# Who sets the pace in a mixed pair?

Two distant neutral partners attract with energy $-C_6/R^6$. $C_6$ integrates the product of their polarizabilities in fields growing as $e^{\xi t}$. Here each partner is a single oscillator with static polarizability volume $\alpha'$ and excitation energy $E$. Mg's values come from a time-dependent Hartree-Fock calculation; the 10 eV for Si(CH₃)₄ is an assumed value.

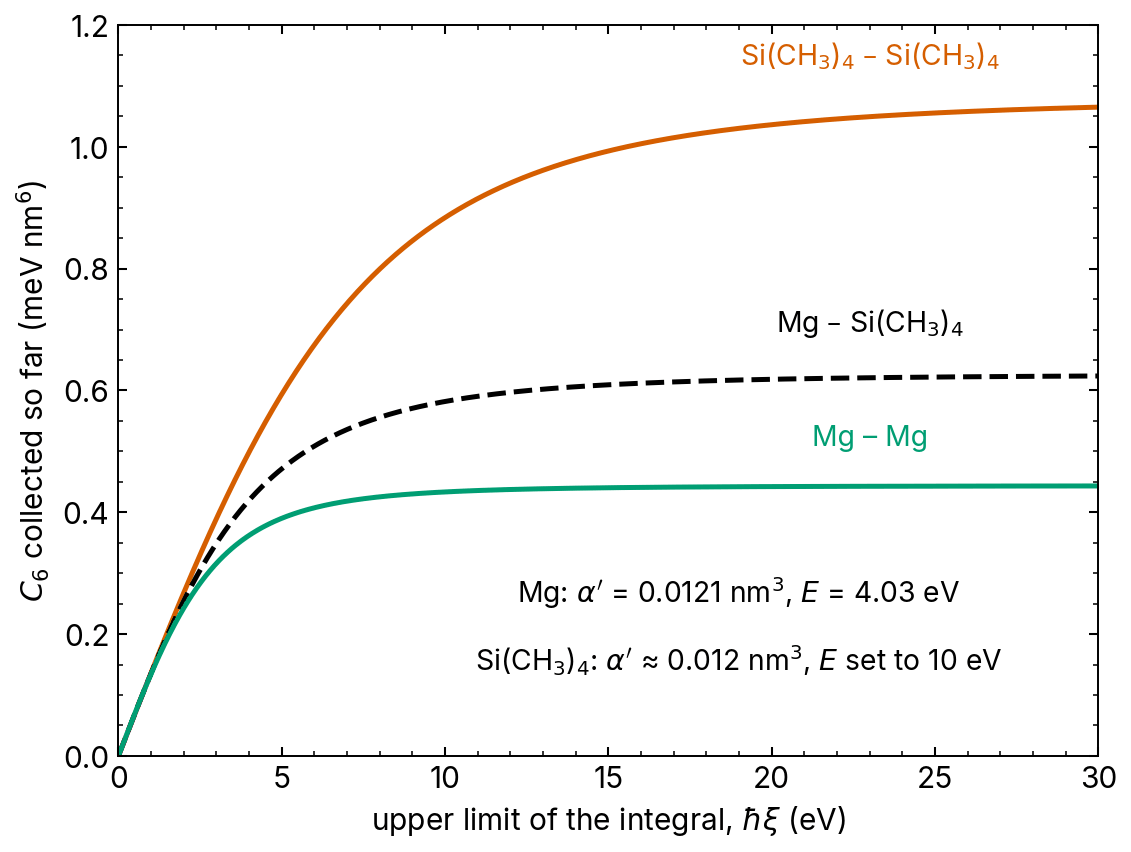

**Ines:** The dashed mixed pair ends at the geometric mean of the like pairs, as the usual combining rule says.

**Jonas:** I say lower. The slower partner, Mg, spoils the product.

**Ines:** But all three curves leave the origin together.

**Jonas:** That only shows that the static polarizabilities match. Now read the right edge: orange 1.07, teal 0.44. Your mean is $\sqrt{1.07\times0.44}=0.69$. The dashed curve has flattened at 0.62.

**Ines:** So not geometric. Is there a rule?

**Jonas:** The harmonic mean: $2\times1.07\times0.44/(1.07+0.44)=0.62$. For equal $\alpha'$, the full integral is $\tfrac32\alpha'^2E_AE_B/(E_A+E_B)$. With unequal $\alpha'$, the plain harmonic mean fails.

**Ines:** Then making Si(CH₃)₄ infinitely fast wouldn't help without limit?

**Jonas:** No. $C_6$ would stop at twice the Mg–Mg value, about 0.89.